## Appendix: One-mode model of the localised plasmon of a sphere

### A.1 Premises and conventions

A sphere of radius $a$ and volume $V=4\pi a^3/3$ lies in an unbounded, lossless host of real relative permittivity $\varepsilon_m>0$. The sphere is a doped semiconductor and the host an oxide; both are model materials. Mobile electrons of charge $-e$, density $n$ and effective mass $m$ move against a fixed, uniform positive charge. All other polarisation of the sphere is contained in a real background permittivity $\varepsilon_\infty>0$. Sphere and host are non-magnetic.

Fields vary as $e^{-i\omega t}$, so that absorption means $\mathrm{Im}\,\varepsilon>0$. The wave number in the host is $k=\sqrt{\varepsilon_m}\,\omega/c$. The quasistatic premise is $ka\ll1$ and $|\sqrt{\varepsilon}|\,\omega a/c\ll1$, where $\varepsilon(\omega)$ is the full permittivity of the sphere. The applied field $E_0$ is then uniform over the sphere, and the potential obeys Laplace's equation on each side of the surface. The reaction of the radiated field on the electrons is left out.

The polarisability $\alpha$, a volume, is defined by

$$p=\varepsilon_0\varepsilon_m\,\alpha\,E_0 ,$$

where $p$ is the dipole moment that produces the outer potential $p\cos\theta/(4\pi\varepsilon_0\varepsilon_m r^2)$.

### A.2 The single coordinate

The model has one degree of freedom, the common displacement $u$ of all electrons along the field, with $|u|\ll a$. It produces the uniform polarisation $P=-neu$. The potentials

$$\phi_{\rm in}=-E_{\rm in}r\cos\theta,\qquad 
\phi_{\rm out}=-E_0r\cos\theta+\frac{p\cos\theta}{4\pi\varepsilon_0\varepsilon_m r^2}$$

solve Laplace's equation. Continuity of the potential and of the normal displacement field at $r=a$ requires

$$E_{\rm in}=E_0-\frac{p}{4\pi\varepsilon_0\varepsilon_m a^3},\qquad
\varepsilon_0\varepsilon_\infty E_{\rm in}+P=\varepsilon_0\varepsilon_m E_0+\frac{2p}{4\pi a^3}.$$

Elimination of $p$ gives the inner field

$$E_{\rm in}=\frac{3\varepsilon_m E_0-P/\varepsilon_0}{\varepsilon_\infty+2\varepsilon_m}.$$

This field is uniform, so it drives all electrons equally and the common displacement is consistent. With a damping rate $\gamma>0$, the equation of motion is $m(\ddot u+\gamma\dot u)=-eE_{\rm in}$. Multiplication by $-ne/m$ yields

$$\ddot P+\gamma\dot P=\varepsilon_0\omega_p^2E_{\rm in},\qquad \omega_p^2=\frac{ne^2}{\varepsilon_0m}.$$

Insertion of the inner field turns this into a driven oscillator:

$$\ddot P+\gamma\dot P+\omega_F^2P=3\varepsilon_0\varepsilon_m\omega_F^2E_0,\qquad
\omega_F=\frac{\omega_p}{\sqrt{\varepsilon_\infty+2\varepsilon_m}}.$$

The restoring force comes from the surface charge of the displaced electrons, reduced by the polarisation of background and host.

### A.3 Closed solution

With $D(\omega)=\omega_F^2-\omega^2-i\gamma\omega$, the steady amplitude is $P=3\varepsilon_0\varepsilon_m\omega_F^2E_0/D$. The boundary condition $\alpha=4\pi a^3(1-E_{\rm in}/E_0)$ then gives

$$\alpha(\omega)=\frac{4\pi a^3}{\varepsilon_\infty+2\varepsilon_m}\left[\varepsilon_\infty-\varepsilon_m+\frac{3\varepsilon_m\omega_F^2}{D(\omega)}\right].$$

The first part is the response of the background, the second that of the electron mode. At $\omega=0$ the sum is $4\pi a^3$ and the inner field vanishes. For $\varepsilon_\infty=\varepsilon_m=1$, a free-electron metal in vacuum, the background part vanishes and $\omega_F=\omega_p/\sqrt3$.

### A.4 Comparison with the general statement

For a sphere of any local, isotropic permittivity $\varepsilon(\omega)$, the same boundary conditions hold with $\varepsilon_0\varepsilon E_{\rm in}$ in place of $\varepsilon_0\varepsilon_\infty E_{\rm in}+P$. If $\varepsilon\neq-2\varepsilon_m$, they give

$$E_{\rm in}=\frac{3\varepsilon_m}{\varepsilon+2\varepsilon_m}E_0,\qquad
\alpha=4\pi a^3\,\frac{\varepsilon-\varepsilon_m}{\varepsilon+2\varepsilon_m}.$$

In the model, the equation for $P$ before elimination of $E_{\rm in}$ supplies the Drude permittivity

$$\varepsilon(\omega)=\varepsilon_\infty-\frac{\omega_p^2}{\omega^2+i\gamma\omega}.$$

It follows that

$$\varepsilon+2\varepsilon_m=-\frac{(\varepsilon_\infty+2\varepsilon_m)\,D(\omega)}{\omega^2+i\gamma\omega},$$

and the general polarisability becomes the one-mode expression of A.3 identically in $\omega$.

For numbers, assume $n=$ 10²¹ cm⁻³, $m=$ 0.3 electron masses, $\varepsilon_\infty=$ 4, $\varepsilon_m=$ 2.1 and $\hbar\gamma=$ 0.1 eV. The radius is set to $a=$ 5 nm. Then $\hbar\omega_p=$ 2.14 eV and $\hbar\omega_F=$ 0.7487 eV. The table lists $\alpha/(4\pi a^3)$ from both routes.

| Photon energy (eV) | Real part, one mode | Real part, general | Imaginary part, one mode | Imaginary part, general |
|---|---|---|---|---|
| 0.5 | 1.58 | 1.58 | 0.218 | 0.218 |
| $\hbar\omega_F$ | 0.232 | 0.232 | 5.75 | 5.75 |
| 1.0 | −0.700 | −0.700 | 0.212 | 0.212 |

### A.5 Cross sections

The incident plane wave carries the intensity $\tfrac12\varepsilon_0c\sqrt{\varepsilon_m}\,|E_0|^2$. The power absorbed in the sphere is $\tfrac12\omega\varepsilon_0\,\mathrm{Im}\,\varepsilon\,|E_{\rm in}|^2V$. Their ratio is

$$\sigma_{\rm abs}=k\,\frac{\mathrm{Im}\,\varepsilon}{\varepsilon_m}\left|\frac{3\varepsilon_m}{\varepsilon+2\varepsilon_m}\right|^2V=k\,\mathrm{Im}\,\alpha .$$

The far field of the dipole has the magnitude $k^2|\alpha||E_0|\sin\theta/(4\pi r)$, with $\theta$ measured from the dipole axis. Integration of the scattered intensity over all directions gives

$$\sigma_{\rm sca}=\frac{k^4|\alpha|^2}{16\pi^2}\int\sin^2\theta\,d\Omega=\frac{k^4|\alpha|^2}{6\pi}.$$

### A.6 The Fröhlich condition with damping

The one-mode form of $\alpha$ turns the absorption cross section into

$$\sigma_{\rm abs}(\omega)=\frac{12\pi a^3\varepsilon_m^{3/2}\omega_F^2}{(\varepsilon_\infty+2\varepsilon_m)\,c}\;
\frac{\gamma}{(\omega_F^2-\omega^2)^2/\omega^2+\gamma^2}.$$

The squared term in the denominator vanishes at $\omega=\omega_F$, which is therefore the maximum for every $\gamma>0$. Half the maximum is reached where $|\omega_F^2-\omega^2|=\gamma\omega$. The two positive solutions are $\sqrt{\omega_F^2+\gamma^2/4}\pm\gamma/2$, so the full width at half maximum is $\gamma$.

Compared with the absorption line at $\hbar\gamma=$ 0.1 eV, those at 0.2 eV and 0.4 eV are lower and broader, but all three peak at $\hbar\omega_F$. The figure shows $\sigma_{\rm abs}$ against photon energy, with the radius $a=$ 5 nm and the values of $n$, $m$, $\varepsilon_\infty$ and $\varepsilon_m$ from A.4 held fixed.

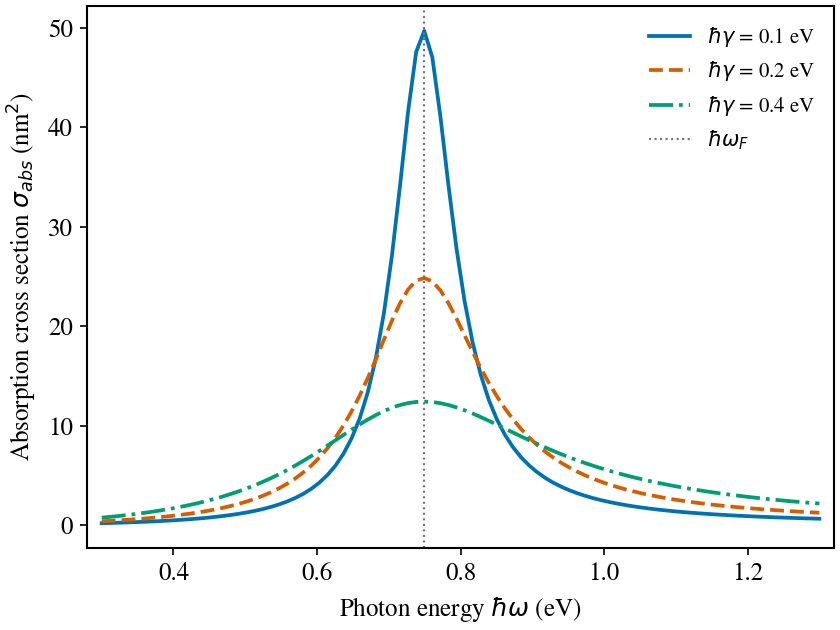

The undriven oscillator requires $D(\omega)=0$, which is the complex equation $\varepsilon(\omega)=-2\varepsilon_m$. For $\gamma<2\omega_F$ its roots are $\omega=\pm\sqrt{\omega_F^2-\gamma^2/4}-i\gamma/2$. On the real frequency axis, the Fröhlich condition $\mathrm{Re}\,\varepsilon=-2\varepsilon_m$ instead gives $\omega^2=\omega_F^2-\gamma^2$, which has a positive root if $\gamma<\omega_F$.

| Criterion | Frequency | Energy in the model (eV) |
|---|---|---|
| Maximum of $\sigma_{\rm abs}$ | $\omega_F$ | 0.7487 |
| Real part of the free-mode frequency | $\sqrt{\omega_F^2-\gamma^2/4}$ | 0.7470 |
| $\mathrm{Re}\,\varepsilon=-2\varepsilon_m$ | $\sqrt{\omega_F^2-\gamma^2}$ | 0.7420 |

The three frequencies merge into $\omega_F=\omega_p/\sqrt{\varepsilon_\infty+2\varepsilon_m}$ as $\gamma\to0$.

At the absorption maximum, the inner field and the cross section are

$$\left|\frac{E_{\rm in}}{E_0}\right|=\frac{3\varepsilon_m}{\varepsilon_\infty+2\varepsilon_m}\,\frac{\sqrt{\omega_F^2+\gamma^2}}{\gamma},\qquad
\sigma_{\rm abs}(\omega_F)=\frac{12\pi a^3\varepsilon_m^{3/2}\omega_F^2}{(\varepsilon_\infty+2\varepsilon_m)\,c\gamma}.$$

For the assumed parameters, the field ratio is 5.80 and $\sigma_{\rm abs}=$ 49.7 nm², against a geometric cross section $\pi a^2=$ 78.5 nm². The scattering cross section at the same frequency is 0.00396 nm². The size parameters are $ka=$ 0.0275 and $|\sqrt{\varepsilon}|\,\omega_Fa/c=$ 0.0389, both below one tenth. Since $\sigma_{\rm abs}\propto a^3$ and $\sigma_{\rm sca}\propto a^6$ at fixed frequency and material parameters, their ratio $\sigma_{\rm sca}/\sigma_{\rm abs}$ falls as $a^3$ when the sphere shrinks.